# The rotating-wave assumption in resonator transmission

A microwave resonator with two ports is coupled to a double quantum dot holding one electron. For weak drive, with the dot in its ground state, the rotating-wave transmission is

$$
t_R(\omega)=\frac{\sqrt{\kappa_1\kappa_2}}{\kappa/2+i(\omega_r-\omega)+\dfrac{g^2}{\Gamma+i(\omega_q-\omega)}} .
$$

Here $\omega_r$ and $\omega_q$ are the angular frequencies of resonator and dot, $g$ is their coupling, $\kappa_1$ and $\kappa_2$ are the photon loss rates through the ports, and $\kappa$ is the total photon loss rate. The charge coherence decays at $\Gamma=\gamma_1/2+\gamma_\phi$, with relaxation rate $\gamma_1$ and pure dephasing rate $\gamma_\phi$. Amplitudes vary as $e^{-i\omega t}$.

This guide drops one assumption, the rotating-wave approximation in the dot–resonator coupling, and finds the correction of order $g^2$. The setting is a model Si/SiGe double dot whose frequency lies far above the resonator's, so that the dot acts mainly through a phase shift.

## Where the assumption enters

Keep one valley state in each dot, and set the two dots to equal energy. With tunnel coupling $t_c$, the dot Hamiltonian is $t_c\tau_x$, so $\hbar\omega_q=2t_c$. The resonator field couples to the charge position $\tau_z$, which is purely off-diagonal between the two eigenstates. In the eigenbasis the model is

$$
\frac{H}{\hbar}=\omega_r a^\dagger a+\frac{\omega_q}{2}\sigma_z+g(a+a^\dagger)(\sigma_-+\sigma_+).
$$

The coupling has four products. Two of them, $a\sigma_+$ and $a^\dagger\sigma_-$, exchange one quantum between dot and resonator. The other two, $a\sigma_-$ and $a^\dagger\sigma_+$, remove or create a quantum in both. The rotating-wave approximation deletes this second pair.

**Pause and predict.** In the interaction picture, at what frequencies do the two pairs oscillate? Which comparison must favour the first pair if the second is to be dropped?

**Answer.** The first pair oscillates at $|\omega_q-\omega_r|$, the second at $\omega_q+\omega_r$. The deletion therefore rests on $|\omega_q-\omega_r|\ll\omega_q+\omega_r$. A small ratio $g/\omega_r$ does not by itself supply this condition.

## Equations with all four products

From $\dot O=i[H/\hbar,O]$, with damping added, the mean values obey

$$
\begin{aligned}
\dot a&=-\left(i\omega_r+\tfrac{\kappa}{2}\right)a-ig(\sigma_-+\sigma_+)+\sqrt{\kappa_1}\,b_{\rm in},\\
\dot\sigma_-&=-(i\omega_q+\Gamma)\sigma_-+ig(a+a^\dagger)\sigma_z,\\
\dot\sigma_+&=(i\omega_q-\Gamma)\sigma_+-ig(a+a^\dagger)\sigma_z .
\end{aligned}
$$

The model keeps the damping rates constant and uses the port relation $b_{\rm out}=\sqrt{\kappa_2}\,a$ at the second port, which has no input. Weak drive and a ground-state dot allow $\sigma_z\to-1$.

Let $a_\omega$, $s_-$ and $s_+$ be the coefficients of $e^{-i\omega t}$ in the means of $a$, $\sigma_-$ and $\sigma_+$. The drive supplies no such component to $a^\dagger$. That component arises through the dot and is of order $g^2a_\omega$, so it can be left out of the dot equations at the order sought. Then

$$
s_-=\frac{-ig\,a_\omega}{\Gamma+i(\omega_q-\omega)},\qquad
s_+=\frac{ig\,a_\omega}{\Gamma-i(\omega_q+\omega)} .
$$

**Pause and predict.** The two numerators have opposite signs. Far below the dot frequency, do the two contributions to the resonator shift cancel or add?

**Answer.** Insert both amplitudes into the resonator equation. The dot adds $K=K_R+\delta K$ to the denominator of the transmission, with

$$
K_R=\frac{g^2}{\Gamma+i(\omega_q-\omega)},\qquad
\delta K=-\frac{g^2}{\Gamma-i(\omega_q+\omega)} .
$$

For $\Gamma=0$ these become

$$
K_R=-\frac{ig^2}{\omega_q-\omega},\qquad
\delta K=-\frac{ig^2}{\omega_q+\omega} .
$$

When $\omega<\omega_q$ they have the same sign, so the shifts add. The second minus sign comes from the frequency denominator.

## The first correction

The transmission with the coupling treated to order $g^2$ in $K$ is

$$
t(\omega)=\frac{\sqrt{\kappa_1\kappa_2}}
{\kappa/2+i(\omega_r-\omega)+\dfrac{g^2}{\Gamma+i(\omega_q-\omega)}-\dfrac{g^2}{\Gamma-i(\omega_q+\omega)}} .
$$

The two dot terms combine into

$$
K(\omega)=\frac{-2ig^2\omega_q}{(\Gamma-i\omega)^2+\omega_q^2}.
$$

Write $D_R$ for the denominator of $t_R$. Expanding in $\delta K/D_R$ gives the first correction to the transmission itself:

$$
t-t_R\simeq-\,t_R\,\frac{\delta K}{D_R}.
$$

For $\Gamma\ll\omega_q-\omega_r$, evaluate the dot terms at $\omega=\omega_r$. The resonator moves down by $S=p+s$, where

$$
p=\frac{g^2}{\omega_q-\omega_r},\qquad
s=\frac{g^2}{\omega_q+\omega_r}.
$$

The term $p$ is the rotating-wave shift, and $s$ is the correction, known as the Bloch–Siegert shift. Their ratio is

$$
\rho=\frac{s}{p}=\frac{\omega_q-\omega_r}{\omega_q+\omega_r}.
$$

The coupling has dropped out: reducing $g$ shrinks both shifts but leaves their ratio unchanged.

**Pause and predict.** Suppose $\omega_q$ is raised at fixed $\omega_r$. Does the rotating-wave formula become relatively better or worse?

**Answer.** It becomes worse. The derivative of $\rho$ with respect to $\omega_q$ is $2\omega_r/(\omega_q+\omega_r)^2>0$, and $\rho\to1$ as $\omega_q\to\infty$. In that limit the rotating-wave formula gives half of the shift.

## A check from a static field

The missing half can be found without equations of motion. Replace $a+a^\dagger$ by a fixed real number $X$. The dot's ground-state energy is then

$$
\frac{E_g}{\hbar}=-\frac12\sqrt{\omega_q^2+4g^2X^2}
=-\frac{\omega_q}{2}-\frac{g^2X^2}{\omega_q}+\cdots .
$$

By the Hellmann–Feynman theorem, $g\langle\sigma_x\rangle=\partial(E_g/\hbar)/\partial X$. To first order in $X$ this is $-2g^2X/\omega_q$.

The dot term in the resonator equation is $ig\langle\sigma_x\rangle=KX$, so the static field requires $K=-2ig^2/\omega_q$. The corrected expression gives this value at $\omega=0$ and $\Gamma=0$. The rotating-wave part gives $-ig^2/\omega_q$, which is half.

## Size in the far-detuned dot

Take the following assumed parameters for the model device. Each rate is quoted after division by $2\pi$.

- Resonator frequency: 6 GHz
- Dot frequency: 16 GHz
- Coupling: 50 MHz
- Total photon loss rate: 2 MHz
- Charge coherence decay rate: 20 MHz

The ratio of the absorptive to the dispersive part of $K_R$ at $\omega=\omega_r$ is $\Gamma/(\omega_q-\omega_r)$, here 0.00200. The dot term is thus mainly a frequency shift.

**Pause and predict.** Before reading on, use the two frequencies to estimate $\rho$.

**Answer.** The correction is 45.5 percent of the rotating-wave shift. In frequency units:

| Quantity, divided by $2\pi$ | Downward shift (MHz) |
|---|---:|
| Rotating-wave term $p$ | 0.250 |
| Correction $s$ | 0.114 |
| Sum $S$ | 0.364 |
| Numerical diagonalisation of $H$ | 0.364 |

The last row uses the undamped Hamiltonian with all four products, in a basis of eight photon states. Its shift is $\omega_r$ minus the gap between the two lowest levels. It agrees with $S$ to better than one part in a thousand.

Now probe at the bare resonator frequency, $\omega=\omega_r$. For small $\Gamma$ the transmission phase is

$$
\varphi=\arg t=\arctan\frac{2S}{\kappa},
$$

and the rotating-wave phase follows by replacing $S$ with $p$. To first order in $s$, the phase correction is

$$
\delta\varphi=\frac{(\kappa/2)\,s}{(\kappa/2)^2+p^2}.
$$

With $\Gamma$ retained, the rotating-wave phase is 0.245 rad and the corrected phase is 0.349 rad. Their difference is 0.104 rad, while the first-order formula gives 0.107 rad. The port factor $\sqrt{\kappa_1\kappa_2}$ is positive and does not affect these phases.

To see how the correction depends on detuning, change $t_c$ while holding $g$ and $\omega_r$ fixed. The first and last dot frequencies below are further assumed values.

| $\omega_q/2\pi$ (GHz) | $p/2\pi$ (MHz) | $s/2\pi$ (MHz) | $s/p$ (percent) |
|---:|---:|---:|---:|
| 7 | 2.50 | 0.192 | 7.69 |
| 16 | 0.250 | 0.114 | 45.5 |
| 30 | 0.104 | 0.0694 | 66.7 |

Down the table both shifts fall, but $p$ falls faster. The correction therefore shrinks in absolute size while its share grows.

The dot frequency $\omega_q/2\pi$ runs along the horizontal axis of the figure, which shows $p$, $s$ and their sum $S$ at fixed $g/2\pi=$ 50 MHz and $\omega_r/2\pi=$ 6 GHz. At the left edge $p$ supplies nearly the whole shift. Towards the right the curves of $p$ and $s$ draw together, and the rotating-wave term approaches half of $S$.

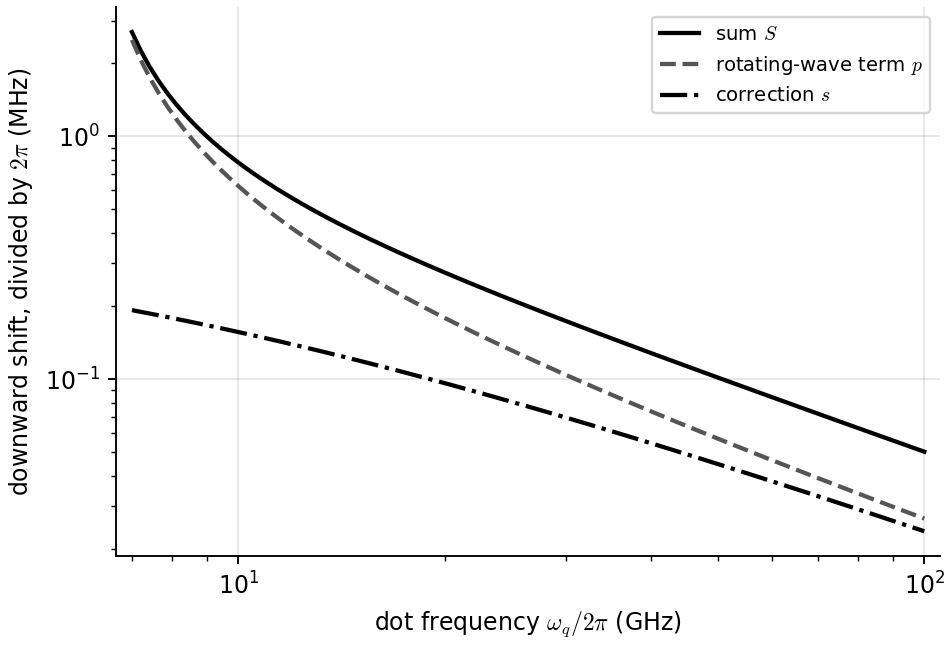

## What was left at higher order

Two effects were set aside. The first is the $e^{-i\omega t}$ component of $a^\dagger$. With $B=\kappa/2-i(\omega_r+\omega)$, keeping it in the linear equations replaces $K$ by

$$
\frac{KB}{B-K}=K+\frac{K^2}{B}+\cdots .
$$

Since $K$ is of order $g^2$, the added term is of order $g^4$. For small damping at $\omega=\omega_r$, its size relative to $K$ is $S/(2\omega_r)$, here 3.03 × 10⁻⁵.

The second is the change in $\sigma_z$. The pair-creating product mixes the state with an excited dot and one photon into the ground state, with amplitude $-g/(\omega_q+\omega_r)$ to first order. The excited population is of order $g^2$, so its effect on $K$ is again of order $g^4$. Neither effect alters the correction $\delta K$ at order $g^2$.

## Try the result

**Problem one.** A shift $S$ of the model device is converted into a coupling by the rotating-wave rule $S=g_R^2/(\omega_q-\omega_r)$. By what factor does $g_R$ differ from $g$?

**Solution.** Since $S=p(1+\rho)$,

$$
\frac{g_R}{g}=\sqrt{1+\rho}=\sqrt{\frac{2\omega_q}{\omega_q+\omega_r}} .
$$

For the main parameter set the factor is 1.21, so the rotating-wave rule overestimates the coupling.

**Problem two.** At what dot frequency above the resonator is the correction one quarter of the rotating-wave shift?

**Solution.** Solving $\rho=1/4$ gives $\omega_q=5\omega_r/3$. For the assumed resonator this is $\omega_q/2\pi=$ 10 GHz. At larger $\omega_q$ the fraction exceeds one quarter, because $\rho$ increases with $\omega_q$.